# Level-shift error in multireference perturbation theory

A level shift alters the denominators of second-order perturbation theory so that a vanishing denominator no longer makes the energy diverge. It also alters every other term of the energy. This entry gives that change in closed form for a real and for an imaginary shift, and bounds it.

## Premises and notation

**P1. Hamiltonian.** $H$ is a Hermitian operator on a finite-dimensional many-electron space. It may be a scalar-relativistic Hamiltonian, a two-component Hamiltonian with spin–orbit coupling, or a Dirac–Coulomb Hamiltonian projected onto positive-energy spinors. Its matrix elements may be complex.

**P2. Reference.** The space is the orthogonal sum of a reference space, spanned by several configurations, and an external space with projector $Q$. The normalised reference state $|0\rangle$ is an eigenvector of $H$ projected onto the reference space, with eigenvalue $E_{\rm ref}$. One reference state is corrected at a time.

**P3. Zeroth order.** The operator $H_0$ is Hermitian, commutes with $Q$ and satisfies $H_0|0\rangle=E_0|0\rangle$. Neither $H_0$ nor $|0\rangle$ depends on the shift.

On the external space define

$$A=Q(H_0-E_0)Q,\qquad |v\rangle=QH|0\rangle\neq0 .$$

Since $A$ is Hermitian, it has orthonormal eigenvectors $|k\rangle$ with real eigenvalues $D_k$, the *denominators*. The *couplings* are $V_k=\langle k|v\rangle$. Functions with $V_k=0$ are given zero amplitude and left out of all sums. A function with $|D_k|<|V_k|$ is called an *intruder*. The index $k$ is dropped when a single term is discussed.

For an external function $|\psi\rangle=\sum_k t_k|k\rangle$ with *amplitudes* $t_k$, the projected energy $E$ and the Hylleraas functional $J$ are

$$E[\psi]=\mathrm{Re}\langle v|\psi\rangle,\qquad J[\psi]=\langle\psi|A|\psi\rangle+2\,\mathrm{Re}\langle v|\psi\rangle . \tag{1}$$

Their single terms are written $e$ and $j$. The unshifted second-order energy is

$$E_2=-\sum_k\frac{|V_k|^2}{D_k}. \tag{2}$$

The *level-shift error* is a shifted second-order energy minus $E_2$. It is thus measured from $E_2$ and not from an eigenvalue of $H$. Every formula that contains $1/D$ presupposes $D\neq0$.

## Statement

**1. Real shift.** Replace $A$ by $A+s$ in the first-order equation, with $s>0$ and $D_k+s\neq0$. The first-order function $\psi_1$ then has the amplitudes and projected energy

$$t_k=-\frac{V_k}{D_k+s},\qquad E_R(s)=-\sum_k\frac{|V_k|^2}{D_k+s}. \tag{3}$$

The corrected energy, which equals $J[\psi_1]$, is

$$J_R(s)=E_R(s)-s\langle\psi_1|\psi_1\rangle=-\sum_k\frac{|V_k|^2}{D_k}\left[1-\frac{s^2}{(D_k+s)^2}\right]. \tag{4}$$

The relative error of a term is of first order in $s/D$ before the correction and of second order after it.

**2. Imaginary shift.** Replace $A$ by $A\pm i\sigma$, with $\sigma>0$, and average the two solutions. Then

$$t_k=-\frac{V_kD_k}{D_k^2+\sigma^2},\qquad E_I(\sigma)=-\sum_k\frac{|V_k|^2D_k}{D_k^2+\sigma^2}, \tag{5}$$

and the corrected energy, again the value of $J$, is

$$J_I(\sigma)=-\sum_k\frac{|V_k|^2}{D_k}\left[1-\frac{\sigma^4}{(D_k^2+\sigma^2)^2}\right]. \tag{6}$$

The relative error of a term is of second order in $\sigma/D$ before the correction and of fourth order after it.

**3. Poles.** A term of $J_R$ is finite at $D=0$ but has a double pole at $D=-s$. With the imaginary shift there is no pole at any real $D$, and

$$|t|\le\frac{|V|}{2\sigma},\qquad |j_I|\le C\,\frac{|V|^2}{\sigma}, \tag{7}$$

where $C$ = 0.787.

**4. Bounds on the error.** Let all denominators satisfy $D_k\ge d>0$. Write $\eta=s$, $p=1$ for the real shift and $\eta=\sigma$, $p=2$ for the imaginary shift. The error $\delta=J-E_2$ is positive, increases with $\eta$, and obeys

$$\delta\le\left(\frac{\eta^p}{d^p+\eta^p}\right)^2|E_2|,\qquad L\le\delta\le\left[1+\left(\frac{\eta}{d}\right)^p\right]L,\qquad L=\frac{\eta}{2p}\frac{dJ}{d\eta}. \tag{8}$$

## Proof

### Step 1. The unshifted equations

Put $W=H-H_0$ and consider $H_0+\lambda W$. Expand its eigenvector as $|0\rangle+\lambda|\psi_1\rangle+\lambda^2|\psi_2\rangle+\dots$, with $\langle0|\psi_n\rangle=0$, and its eigenvalue as $E_0+\lambda E_1+\lambda^2E_2+\dots$. The first two orders of the eigenvalue equation are

$$(H_0-E_0)|\psi_1\rangle=(E_1-W)|0\rangle,$$

$$(H_0-E_0)|\psi_2\rangle=(E_1-W)|\psi_1\rangle+E_2|0\rangle .$$

By P2, $H|0\rangle=E_{\rm ref}|0\rangle+|v\rangle$, so that $W|0\rangle=(E_{\rm ref}-E_0)|0\rangle+|v\rangle$. By P3, projection on $\langle0|$ annihilates the left sides of both equations. The first then gives $E_1=E_{\rm ref}-E_0$, and its right side reduces to $-|v\rangle$.

Because $H_0$ commutes with $Q$, the part of $\psi_1$ in the reference space obeys a homogeneous equation, and it is set to zero. The external part, and the projection of the second equation on $\langle0|$, give

$$A|\psi_1\rangle=-|v\rangle,\qquad E_2=\langle v|\psi_1\rangle . \tag{9}$$

In the eigenbasis of $A$ the solution is $t_k=-V_k/D_k$, which yields (2). At $\lambda=1$ the energy through second order is $E_{\rm ref}+E_2$.

The pole of (2) at $D=0$ belongs to the expansion. To see this, restrict $H-E_{\rm ref}$ to $|0\rangle$ and one external function. Its matrix is

$$\begin{pmatrix}0&V^*\\V&\Delta\end{pmatrix}$$

with some real $\Delta$. The product of the two eigenvalues is the determinant, $-|V|^2$, so one of them lies within $|V|$ of zero whatever $\Delta$ is. The term $-|V|^2/D$ exceeds this limit in modulus when $|D|<|V|$, which is the intruder condition.

### Step 2. The error caused by altered amplitudes

In the eigenbasis of $A$, the terms of (1) are

$$e=\mathrm{Re}(V^*t),\qquad j=D|t|^2+2\,\mathrm{Re}(V^*t).$$

Since $D|t+V/D|^2=D|t|^2+2\,\mathrm{Re}(V^*t)+|V|^2/D$, completing the square gives

$$j=-\frac{|V|^2}{D}+D\left|t+\frac VD\right|^2 .$$

Describe any amplitude by the fraction $r$ of the unshifted amplitude that has been removed, $t=-(V/D)(1-r)$. Then $t+V/D=rV/D$, and

$$e=-\frac{|V|^2}{D}\,(1-\mathrm{Re}\,r),\qquad j=-\frac{|V|^2}{D}\,\bigl(1-|r|^2\bigr). \tag{10}$$

At $r=0$ both energies reduce to the term of (2). The projected energy is linear in the amplitude error, whereas the Hylleraas functional is quadratic in it. The error of $j$ is $|V|^2|r|^2/D$ and has the sign of $D$. If all denominators are positive, $J$ is therefore an upper bound to $E_2$ for any amplitudes. A term with a negative denominator errs downward. It remains to find $r$ for each kind of shift.

### Step 3. The real shift

The shifted first-order equation is

$$(A+s)|\psi_1\rangle=-|v\rangle . \tag{11}$$

Projection on $\langle k|$ gives $(D_k+s)t_k=-V_k$ and hence (3). The scalar product of (11) with $\psi_1$ gives

$$\langle\psi_1|A|\psi_1\rangle=-E_R-s\langle\psi_1|\psi_1\rangle .$$

Inserting this into (1), which contains the unshifted $A$, yields

$$J[\psi_1]=E_R-s\langle\psi_1|\psi_1\rangle .$$

Subtracting $s$ times the squared norm of $\psi_1$ is thus the same as evaluating the Hylleraas functional. With $|t|^2=|V|^2/(D+s)^2$, one term is

$$j_R=-\frac{|V|^2}{D+s}-\frac{s|V|^2}{(D+s)^2}=-|V|^2\,\frac{D+2s}{(D+s)^2}. \tag{12}$$

Multiply numerator and denominator by $D$ and use $D(D+2s)=(D+s)^2-s^2$. The result is the term of (4). It agrees with (10), because $1-r=D/(D+s)$ means

$$r_R=\frac{s}{D+s}.$$

With $y=s/D$ and $|y|<1$, the errors before and after the correction are

$$e_R+\frac{|V|^2}{D}=\frac{|V|^2}{D}\,\frac{y}{1+y}=\frac{|V|^2}{D}\,(y-y^2+\dots),$$

$$j_R+\frac{|V|^2}{D}=\frac{|V|^2}{D}\,\frac{y^2}{(1+y)^2}=\frac{|V|^2}{D}\,(y^2-2y^3+\dots).$$

This proves statement 1.

Differentiating (3) shows that $dE_R/ds=\langle\psi_1|\psi_1\rangle$, so that $J_R=E_R-s\,dE_R/ds$. The corrected energy is the tangent to the curve $E_R(s)$, drawn at the shift used and followed back to zero shift. This construction cancels the part of $E_R$ that is linear in $s$.

### Step 4. The pole left by the real shift

Equation (12) was obtained without division by $D$, so it holds at $D=0$, where $j_R=-2|V|^2/s$. Its derivative is

$$\frac{\partial j_R}{\partial D}=|V|^2\,\frac{D+3s}{(D+s)^3},$$

which is positive for $D\ge0$. On that half-line $j_R$ rises from $-2|V|^2/s$ towards zero, and $|j_R|\le2|V|^2/s$. A real shift therefore bounds every term whose denominator is not negative.

At $D=-s$ the numerator $D+2s$ in (12) equals $s$ and does not vanish. Near this point $j_R$ behaves as $-s|V|^2/(D+s)^2$ and tends to $-\infty$ from both sides. The shift has moved the pole from $0$ to $-s$, and the correction has turned it into a double pole.

By (10), the correction multiplies the error of a term by $r_R$. It reduces the modulus of the error when $|D+s|>s$, that is, for $D>0$ or $D<-2s$. For $-2s<D<0$ it enlarges it.

### Step 5. The imaginary shift

The eigenvalues of $A$ are real, so $A+i\sigma$ and $A-i\sigma$ are invertible for every $\sigma>0$. Define

$$(A\pm i\sigma)|\psi_\pm\rangle=-|v\rangle,\qquad |\psi_1\rangle=\tfrac12\bigl(|\psi_+\rangle+|\psi_-\rangle\bigr).$$

The amplitudes of $\psi_1$ are

$$t=-\frac V2\left(\frac1{D+i\sigma}+\frac1{D-i\sigma}\right)=-\frac{VD}{D^2+\sigma^2},$$

and $e=\mathrm{Re}(V^*t)$ gives the energy in (5). In operator form $(A^2+\sigma^2)|\psi_1\rangle=-A|v\rangle$, so the definition does not depend on the basis of the external space.

For real $V$ the average is the real part of the amplitude $t_+$ of $\psi_+$. For complex $V$, which P1 admits, the two differ:

$$\mathrm{Re}\,t_+=-\frac{D\,\mathrm{Re}V+\sigma\,\mathrm{Im}V}{D^2+\sigma^2}.$$

A change of phase of $|k\rangle$ multiplies $V$ by a phase factor. The averaged amplitude acquires the same factor and leaves $e$ and $j$ unchanged, whereas $\mathrm{Re}\,t_+$ does not transform in this way. With complex couplings the real part must therefore be taken of the factor $1/(D+i\sigma)$, and not of the whole amplitude.

### Step 6. The corrected energy for the imaginary shift

Insert the amplitude of (5) into $j$:

$$j_I=\frac{|V|^2D^3}{(D^2+\sigma^2)^2}-\frac{2|V|^2D}{D^2+\sigma^2}=-|V|^2\,\frac{D\,(D^2+2\sigma^2)}{(D^2+\sigma^2)^2}. \tag{13}$$

The identity $D^2(D^2+2\sigma^2)=(D^2+\sigma^2)^2-\sigma^4$ turns this into the term of (6). Again it agrees with (10), now with

$$r_I=\frac{\sigma^2}{D^2+\sigma^2}.$$

With $y=\sigma/D$ and $|y|<1$, the two errors are

$$e_I+\frac{|V|^2}{D}=\frac{|V|^2}{D}\,\frac{y^2}{1+y^2}=\frac{|V|^2}{D}\,(y^2-y^4+\dots),$$

$$j_I+\frac{|V|^2}{D}=\frac{|V|^2}{D}\,\frac{y^4}{(1+y^2)^2}=\frac{|V|^2}{D}\,(y^4-2y^6+\dots).$$

This proves statement 2.

The correction itself is $j_I-e_I=-|V|^2D\sigma^2/(D^2+\sigma^2)^2$. Summed over the terms, it gives $J_I=E_I-\sigma^2\,dE_I/d(\sigma^2)$. This is the tangent construction of step 3 with $\sigma^2$ in place of $s$.

### Step 7. Bounds for all real denominators

For real $D$ one has $D^2+\sigma^2\ge\sigma^2>0$, so neither (5) nor (13) has a pole. Both are odd in $D$ and vanish at $D=0$. From $(|D|-\sigma)^2\ge0$ follows $D^2+\sigma^2\ge2\sigma|D|$, which is the first inequality of (7).

For the second, put $z=|D|/\sigma$ in (13):

$$|j_I|=\frac{|V|^2}{\sigma}f(z),\qquad f(z)=\frac{z(z^2+2)}{(z^2+1)^2},\qquad f'(z)=\frac{2-3z^2-z^4}{(z^2+1)^3}.$$

The function $f$ vanishes at zero and at infinity and is positive between. Its derivative has a single positive zero, at $z_*^2=(\sqrt{17}-3)/2$, which is therefore the maximum. This gives $z_*$ = 0.749 and $C=f(z_*)$ = 0.787. Together with step 4 it proves statement 3.

It follows that a shift $\sigma\ge C|V|$ keeps $|j_I|$ within the two-state limit $|V|$ of step 1 for every real denominator.

### Step 8. Positive denominators

For $D_k\ge d>0$ the two shifts share one form:

$$r_k=\frac{\eta^p}{D_k^p+\eta^p},\qquad \delta=\sum_k\delta_k,\qquad \delta_k=\frac{|V_k|^2}{D_k}\,r_k^2 . \tag{14}$$

Each $r_k$ lies between 0 and 1 and decreases as $D_k$ grows. Replacing every $r_k$ by its value at $d$ leaves the sum $\sum_k|V_k|^2/D_k=|E_2|$ and gives the first inequality of (8).

Differentiation of $r_k$ gives $\eta\,dr_k/d\eta=p\,r_k(1-r_k)$, and hence $\eta\,d\delta_k/d\eta=2p\,\delta_k(1-r_k)$. Since $E_2$ does not depend on $\eta$,

$$L=\frac{\eta}{2p}\frac{dJ}{d\eta}=\sum_k\delta_k(1-r_k)>0 . \tag{15}$$

The error therefore increases with the shift, and $J$ has no stationary point at any $\eta>0$. Each $\delta_k$ is the corresponding term of (15) multiplied by $1/(1-r_k)=1+(\eta/D_k)^p$. This factor lies between 1 and $1+(\eta/d)^p$, which gives the remaining inequalities of (8) and proves statement 4. The slope of the corrected energy and a lower bound on the denominators thus enclose the error without an unshifted calculation.

At equal shifts, $\sigma=s$, the removed fractions differ by

$$r_R-r_I=\frac{sD\,(D-s)}{(D+s)(D^2+s^2)}.$$

The imaginary shift has the smaller error for $D>s$, and the real shift has the smaller error for $0<D<s$.

### Step 9. Consequence for an excitation energy

Treat two reference states $a$ and $b$ separately with the same shift. The corrected excitation energy is

$$T=E_{\rm ref}^b-E_{\rm ref}^a+J^b-J^a,$$

and its level-shift error is $\delta^b-\delta^a$. By (14), the leading term of this error at small shift is

$$\eta^{2p}\left(\sum_{k\in b}\frac{|V_k|^2}{D_k^{2p+1}}-\sum_{k\in a}\frac{|V_k|^2}{D_k^{2p+1}}\right).$$

A common shift cancels at this order if the two sums are equal. Otherwise the error has the sign of their difference.

Now let all terms have positive denominators, and call them regular, except for one additional term of state $b$ with coupling $V_x$ and arbitrary real denominator $D_x$. Let $T_0$ be the unshifted excitation energy with this term omitted, and let $\delta_I^a$ and $\delta_I^b$ be the imaginary-shift errors of the regular terms. Then $T-T_0$ is $\delta_I^b-\delta_I^a$ plus the term (13) for $x$. The triangle inequality and (7) give

$$|T-T_0|\le B(\sigma)=\bigl|\delta_I^b-\delta_I^a\bigr|+C\,\frac{|V_x|^2}{\sigma} \tag{16}$$

for every $D_x$. The first part of $B$ vanishes as $\sigma\to0$ and the second falls as $1/\sigma$, so $B$ weighs the distortion of the regular terms against the suppression of the intruder.

## Numerical illustration: a model of two low states of AuO

The model stands for two low electronic states of AuO at a fixed bond length. Its state labels, energies and couplings are all assumed, so the results are those of the model and not of the molecule.

Let $\Omega$ be the component of the total electronic angular momentum along the bond, in units of $\hbar$. Both $H$, with spin–orbit coupling included, and $H_0$ are taken to conserve it. Functions of different $\Omega$ are then uncoupled, and each state can be treated by itself.

State $a$ has $\Omega=3/2$. State $b$ has $\Omega=1/2$, and its reference energy is higher by 1.5 eV. Each state couples to two regular external functions of its own $\Omega$, with couplings of modulus 2 eV and 6 eV. The corresponding denominators are 15 eV and 40 eV for $a$, and 10 eV and 35 eV for $b$. State $b$ also couples to a function $x$, with an assumed coupling $|V_x|$ = 0.05 eV and a variable denominator $D_x$. The shifts are $s=\sigma$ = 3 eV.

**Regular terms.** Equation (2) gives −1.167 eV for $a$ and −1.429 eV for $b$, so that $T_0$ = 1.2381 eV. The errors that follow from (10) are:

| Energy | Error of $a$ (meV) | Error of $b$ (meV) | Error of $T$ (meV) |
|---|---|---|---|
| Real, projected, $E_R$ | 107 | 174 | 66.3 |
| Real, corrected, $J_R$ | 11.8 | 27.7 | 15.9 |
| Imaginary, projected, $E_I$ | 15.3 | 40.5 | 25.2 |
| Imaginary, corrected, $J_I$ | 0.423 | 2.78 | 2.36 |

State $b$ has the same couplings as $a$ but smaller denominators, so its error is larger and the excitation energy is too high in each row. With the real shift, the correction divides the error of $T$ by 4.16. Every regular denominator exceeds the shift, so by step 8 the error of $J_I$ is below that of $J_R$ for each state.

The real and the imaginary shift, each before and after the correction, are compared in the plot by the error they leave in $T$ as $s=\sigma$ varies, with the regular couplings and denominators held fixed and $x$ omitted. At small shift the error grows as the first power of the shift for $E_R$, as the second for $J_R$ and $E_I$, whose curves merge there, and as the fourth for $J_I$. Over the range shown, which includes the tabulated shift of 3 eV and stays below every regular denominator, $J_I$ gives the smallest error.

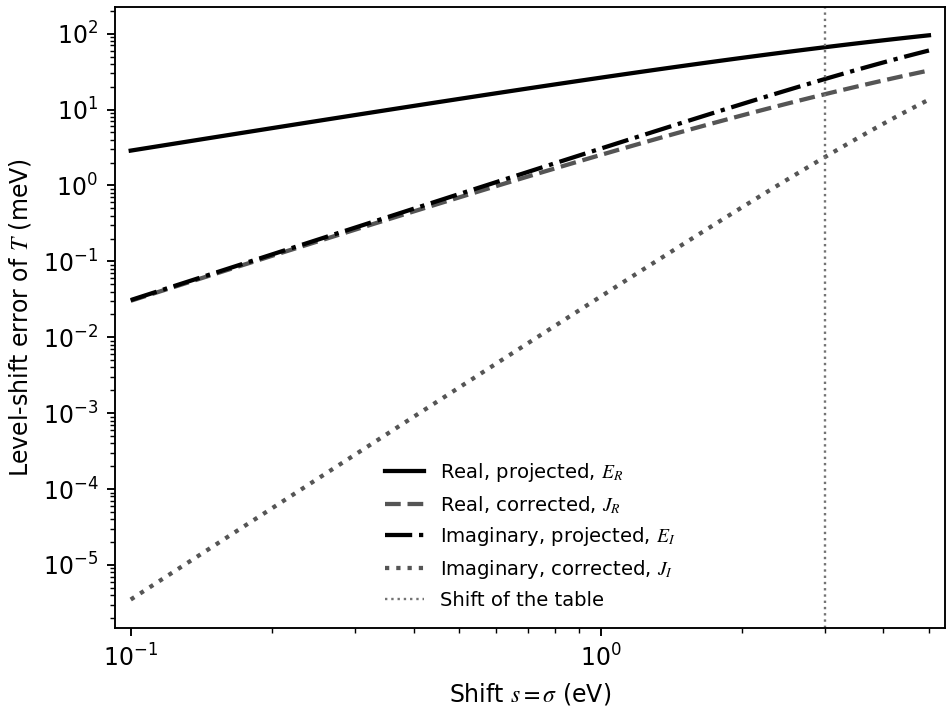

For state $b$, take $d$ = 10 eV. The slope bounds in (8) place the error of $J_R$ between 22.3 and 29.0 meV, and that of $J_I$ between 2.56 and 2.79 meV. Both intervals contain the tabulated values.

**The additional term.** Adding the term of $x$ from (2), (12) or (13) gives the following excitation energies at four assumed values of $D_x$:

| $D_x$ (eV) | Unshifted (eV) | Real, corrected (eV) | Imaginary, corrected (eV) |
|---|---|---|---|
| 2 | 1.2368 | 1.2532 | 1.2398 |
| 0.01 | 0.9881 | 1.2524 | 1.2404 |
| −0.01 | 1.4881 | 1.2523 | 1.2405 |
| −2.9 | 1.2390 | 0.4790 | 1.2411 |

In the second and third rows $x$ is an intruder. The unshifted result changes by 0.500 eV between them, while both shifted results change by less than 1 meV. In the last row $D_x$ lies near $-s$, and the double pole of step 4 puts the real-shift result 0.759 eV below $T_0$.

With the imaginary shift, the term of $x$ cannot exceed 0.656 meV in modulus. By (16), the excitation energy then stays within 3.02 meV of $T_0$ for every real $D_x$. Minimising $B(\sigma)$ for shifts between 1 and 3 eV gives $\sigma$ = 1.7 eV, at which this bound for the model is 1.4 meV.